# Mean interface heating during ultrasonic bonding

This guide derives the temperature rise at a rubbing interface between two thick bodies. At each **Predict** prompt, stop and write down your answer before reading on.

The result to be reached is

$$\bar\theta(t)=\frac{8\,\mu P f A}{e_1+e_2}\sqrt{\frac{t}{\pi}} .$$

Here $\mu$ is the friction coefficient, $P$ the normal pressure, $f$ the vibration frequency, $A$ the amplitude of relative displacement, $t$ the time since rubbing began, and $e_1$, $e_2$ the thermal effusivities.

## Premises and conventions

1. **Motion.** The relative tangential displacement is $u(t)=A\sin\omega t$ with $\omega=2\pi f$. Thus $A$ is measured from zero to peak, and the peak-to-peak displacement is twice $A$. The surfaces slip throughout the cycle.
2. **Friction.** The shear traction has the constant magnitude $\mu P$ and opposes the slip velocity. All friction work becomes heat at the interface.
3. **Bodies.** Body $i$ ($i=1,2$) is a half-space with constant conductivity $k_i$ and constant heat capacity per volume $C_i$. Its diffusivity is $D_i=k_i/C_i$ and its effusivity is $e_i=\sqrt{k_iC_i}$.
4. **Contact.** The two surfaces have the same temperature at each instant, and the interface itself stores no heat.
5. **Start.** Both bodies begin at one uniform temperature. The symbol $\theta$ denotes the rise above it, which vanishes far from the interface.
6. **One-dimensional flow.** Pressure and slip are uniform over the interface, so $\theta$ depends on time and on the depth $z\ge 0$ into each body.

Because $\theta$ does not vary along the interface, tangential motion of a body carries no temperature change past a fixed point. The ordinary conduction equation therefore holds in both bodies.

## Step 1: From rubbing to heat flux

**Predict:** During one full cycle, what total path does one surface slide over the other: two, four or $2\pi$ times $A$?

The surfaces move from $0$ to $A$, back through $0$ to $-A$, and back to $0$. The path is four times $A$.

Friction power per area is traction times slip speed:

$$q(t)=\mu P\,|\dot u(t)|=\mu P A\omega\,|\cos\omega t| .$$

The average of $|\cos\omega t|$ over a cycle is $2/\pi$. Hence the cycle-averaged flux is

$$\bar q=\mu P A\,(2\pi f)\,\frac{2}{\pi}=4\mu P f A .$$

This agrees with the path count: the work per area and cycle is $4\mu PA$, and there are $f$ cycles per unit time.

## Step 2: How one body answers a heat pulse

Let a heat $H$ per area enter one half-space through its surface at time zero. Drop the body index for the moment and consider

$$\theta(z,t)=\frac{H}{C\sqrt{\pi Dt}}\,\exp\!\left(-\frac{z^2}{4Dt}\right).$$

**Predict:** Which properties must this function have to be the required solution?

It must satisfy the conduction equation, pass no heat through the surface after the pulse, and contain the heat $H$. Differentiation gives

$$\frac{\partial\theta}{\partial t}=\theta\left(\frac{z^2}{4Dt^2}-\frac{1}{2t}\right)=D\,\frac{\partial^2\theta}{\partial z^2}.$$

The slope $\partial\theta/\partial z=-z\theta/(2Dt)$ vanishes at $z=0$. The stored heat per area is

$$\int_0^\infty C\theta\,dz=\frac{H}{\sqrt{\pi Dt}}\cdot\frac{\sqrt{4\pi Dt}}{2}=H .$$

As $t\to0$ the heat concentrates at the surface. All requirements are met.

At the surface, $C\sqrt D=\sqrt{kC}=e$, so the pulse produces

$$\theta(0,t)=\frac{H}{e\sqrt{\pi t}} .$$

The conduction equation is linear. A flux $q_i(s)$ entering body $i$ is a succession of pulses $q_i(s)\,ds$, and their effects add:

$$\theta_i(0,t)=\frac{1}{e_i\sqrt\pi}\int_0^t\frac{q_i(s)}{\sqrt{t-s}}\,ds .$$

## Step 3: How the two bodies share the heat

**Predict:** Does the body with the larger effusivity receive more heat or less?

Equal surface temperatures require, for every $t$,

$$\int_0^t\frac{g(s)}{\sqrt{t-s}}\,ds=0,\qquad g=\frac{q_1}{e_1}-\frac{q_2}{e_2}.$$

To show that $g$ itself vanishes, multiply by $1/\sqrt{\tau-t}$, integrate over $t$ from $0$ to $\tau$, and exchange the order of integration:

$$\int_0^{\tau}g(s)\left[\int_s^{\tau}\frac{dt}{\sqrt{(\tau-t)(t-s)}}\right]ds=0 .$$

The substitution $t=s+(\tau-s)x$ turns the bracket into $\int_0^1 dx/\sqrt{x(1-x)}=\pi$. Therefore $\int_0^\tau g\,ds=0$ for every $\tau$. Differentiation with respect to $\tau$ gives $g=0$ for continuous fluxes.

Since no heat is stored at the interface, $q_1+q_2=q$. Combined with $q_1/e_1=q_2/e_2$, this yields

$$q_1=\frac{e_1}{e_1+e_2}\,q,\qquad q_2=\frac{e_2}{e_1+e_2}\,q .$$

The body with the larger effusivity receives more heat. Inserting either share into its surface response gives the common interface temperature:

$$\theta(0,t)=\frac{1}{(e_1+e_2)\sqrt\pi}\int_0^t\frac{q(s)}{\sqrt{t-s}}\,ds .$$

The effusivities add because both bodies draw heat from the same surface temperature.

## Step 4: The mean heating

Define the mean interface rise $\bar\theta(t)$ as the response to the cycle-averaged flux $\bar q$.

**Predict:** If the rubbing time is quadrupled, by what factor does $\bar\theta$ grow?

For constant flux the remaining integral is

$$\int_0^t\frac{ds}{\sqrt{t-s}}=2\sqrt t .$$

Consequently,

$$\bar\theta(t)=\frac{2\bar q}{e_1+e_2}\sqrt{\frac t\pi}
=\frac{8\mu P f A}{e_1+e_2}\sqrt{\frac t\pi}.$$

Quadrupling the time doubles the rise. The factor 8 is the product of 4, from the path per cycle, and 2, from the time integral.

### Check through the whole temperature field

The same answer can be tested without the pulse solution. In body $i$ set $x_i=z/(2\sqrt{D_it})$ and take

$$\theta_i(z,t)=\bar\theta(t)\left[e^{-x_i^2}-\sqrt\pi\,x_i\,\operatorname{erfc}(x_i)\right].$$

The bracket equals one at the interface and tends to zero at great depth. Its derivative with respect to $x_i$ is $-\sqrt\pi\operatorname{erfc}(x_i)$, because the terms containing $e^{-x_i^2}$ cancel. Using this derivative and $\bar\theta\propto\sqrt t$, both sides of the conduction equation become

$$\frac{\partial\theta_i}{\partial t}=D_i\frac{\partial^2\theta_i}{\partial z^2}
=\frac{\bar\theta}{2t}\,e^{-x_i^2}.$$

The flux entering body $i$ is

$$-k_i\left.\frac{\partial\theta_i}{\partial z}\right|_{z=0}
=\frac{k_i\sqrt\pi\,\bar\theta}{2\sqrt{D_it}}
=\frac{e_i\sqrt\pi\,\bar\theta}{2\sqrt t}.$$

Adding the two fluxes gives $\bar q$, as required.

## Step 5: What averaging leaves out

The real flux in the model pulsates twice per vibration cycle.

**Predict:** Does the resulting temperature deviation keep growing with time, or does it remain bounded?

Write $\delta q=q-\bar q$. Since $\bar q=(2/\pi)\mu PA\omega$,

$$\frac{\delta q}{\bar q}=\frac\pi2|\cos\omega t|-1 .$$

This ratio lies between $-1$ and $\pi/2-1$, so $|\delta q|\le\bar q$. Let $Q(t)=\int_0^t\delta q\,ds$. For phases $\varphi=\omega t$ from $0$ to $\pi/2$,

$$Q=\frac{\bar q}{\omega}\left(\frac\pi2\sin\varphi-\varphi\right).$$

It vanishes at both ends and has its maximum where $\cos\varphi=2/\pi$. For phases from $\pi/2$ to $\pi$, the symmetry of $|\cos\varphi|$ about $\pi/2$ gives the same values with opposite sign. The pattern then repeats. Thus

$$|Q|\le\frac{c\,\bar q}{\omega},\qquad
c=\sqrt{\frac{\pi^2}{4}-1}-\arccos\frac2\pi .$$

The constant is $c=$ 0.331.

Now split the integral of $\delta q(s)/\sqrt{t-s}$ at $s=t-h$, with $h=c/\omega$ and $t\ge h$. The recent part has magnitude at most

$$\bar q\int_{t-h}^t\frac{ds}{\sqrt{t-s}}=2\bar q\sqrt h .$$

For the earlier part, integrate by parts:

$$\int_0^{t-h}\frac{\delta q(s)}{\sqrt{t-s}}ds
=\frac{Q(t-h)}{\sqrt h}-\int_0^{t-h}\frac{Q(s)}{2(t-s)^{3/2}}ds .$$

Its magnitude is at most

$$\frac{c\bar q}{\omega}\left(\frac1{\sqrt h}+\frac1{\sqrt h}-\frac1{\sqrt t}\right)
\le\frac{2c\bar q}{\omega\sqrt h}=2\bar q\sqrt h .$$

Adding the parts and restoring the prefactor from Step 3 gives

$$|\theta(0,t)-\bar\theta(t)|\le B,\qquad
B=\frac{4\bar q}{(e_1+e_2)\sqrt\pi}\sqrt{\frac c\omega}.$$

The bound does not grow with time. Division by $\bar\theta$ shows that the relative deviation is at most $2\sqrt{c/(\omega t)}$.

## Step 6: When the contact has an edge

To test the one-dimensional premise, consider a fixed circular contact of radius $a$ between two half-spaces of the same material. Outside the contact no heat crosses the surfaces. Drop the body index again.

**Predict:** Does sideways heat flow raise or lower the temperature at the contact's centre?

By mirror symmetry each body receives half the heat. A point pulse of energy $E$ on the insulated surface of a half-space gives, at distance $r$,

$$\theta=\frac{2E}{C(4\pi Dt)^{3/2}}\exp\!\left(-\frac{r^2}{4Dt}\right).$$

This is the point-source solution for unbounded space, doubled because the heat enters only one half. For a pulse $H$ per area over the disk, put $E=H\,2\pi r\,dr$ and use

$$\int_0^a2\pi r\,e^{-r^2/(4Dt)}dr=4\pi Dt\left(1-e^{-a^2/(4Dt)}\right).$$

The central temperature after the pulse is therefore

$$\theta=\frac{H}{e\sqrt{\pi t}}\left(1-e^{-a^2/(4Dt)}\right).$$

The factor in parentheses is below one, so the edge lowers the central temperature.

For the steady flux $\bar q$, add pulses of age $\tau$ from $0$ to $t$. With $\tau=tw^2$ and $X=a/(2\sqrt{Dt})$, the ratio to the one-dimensional mean is $1-\lambda$, where

$$\lambda=\int_0^1e^{-X^2/w^2}dw .$$

Integration by parts gives

$$\lambda=e^{-X^2}-2X^2\int_0^1\frac{e^{-X^2/w^2}}{w^2}dw .$$

The substitution $v=X/w$ turns the last integral into $\sqrt\pi\operatorname{erfc}(X)/(2X)$. Thus

$$\lambda=e^{-X^2}-\sqrt\pi\,X\operatorname{erfc}(X).$$

The lost fraction $\lambda$ tends to zero as $X\to\infty$. One-dimensional flow at the centre is the limit in which $\sqrt{Dt}$ is small compared with $a$.

The pulsation bound $B$ still applies. The response to a pulse of age $\tau$ is now proportional to $\tau^{-1/2}(1-e^{-a^2/(4D\tau)})$. This function is positive, decreases with age and does not exceed $\tau^{-1/2}$. These properties suffice for the estimate in Step 5.

## Numerical illustration: aluminium wedge on aluminium pad

Model both parts as thick bodies of one metal with a circular contact. The friction coefficient, conductivity and heat capacity below are assumed, so the temperatures belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Frequency $f$ | 100 kHz | given |
| Pressure $P$ | 100 MPa | given |
| Relative amplitude $A$ | 1000 nm | given |
| Rubbing time $t$ | 0.5 ms | given |
| Contact radius $a$ | 0.5 mm | given |
| Friction coefficient $\mu$ | 0.3 | assumed |
| Conductivity $k$ | 200 W/(m K) | assumed |
| Heat capacity per volume $C$ | 2.5 J/(cm³ K) | assumed |

**Predict:** With equal effusivities $e_1=e_2=e$, what does the prefactor 8 become when the denominator is written as $e$ alone?

It becomes 4, since $e_1+e_2=2e$. The effusivity of each body is 2.24 × 10⁴ J/(m² K s$^{1/2}$), and the mean friction flux is 1.20 × 10⁷ W/m². Hence

$$\bar\theta=\frac{4\mu PfA}{e}\sqrt{\frac t\pi}$$

gives a mean interface rise of **6.77 K** after 50 vibration cycles.

The edge calculation gives $X=$ 1.25 and a lost fraction $\lambda=$ 0.0388. The steady-flux rise at the contact's centre is thus 6.51 K. The pulsation changes this value by at most $B=$ 0.439 K, so the central rise at the stated time lies between 6.07 K and 6.95 K.

The two curves nearly coincide at short times, then separate as sideways heat flow holds the contact's centre increasingly below the one-dimensional mean. They show the steady-flux rises $\bar\theta$ and $(1-\lambda)\bar\theta$ against the rubbing time $t$, with the contact radius fixed at 0.5 mm and all other quantities at their values in the table.

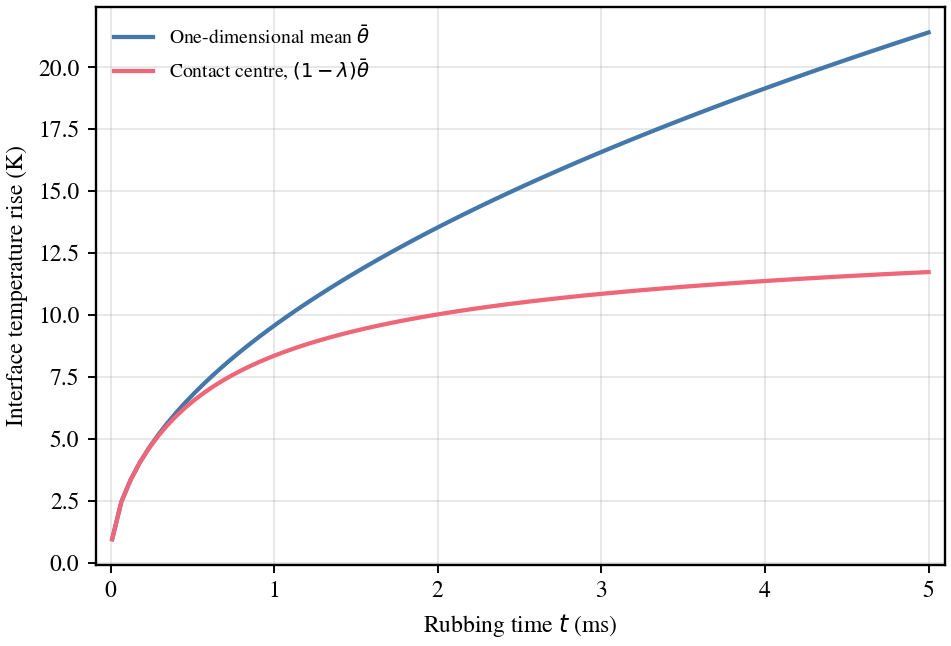

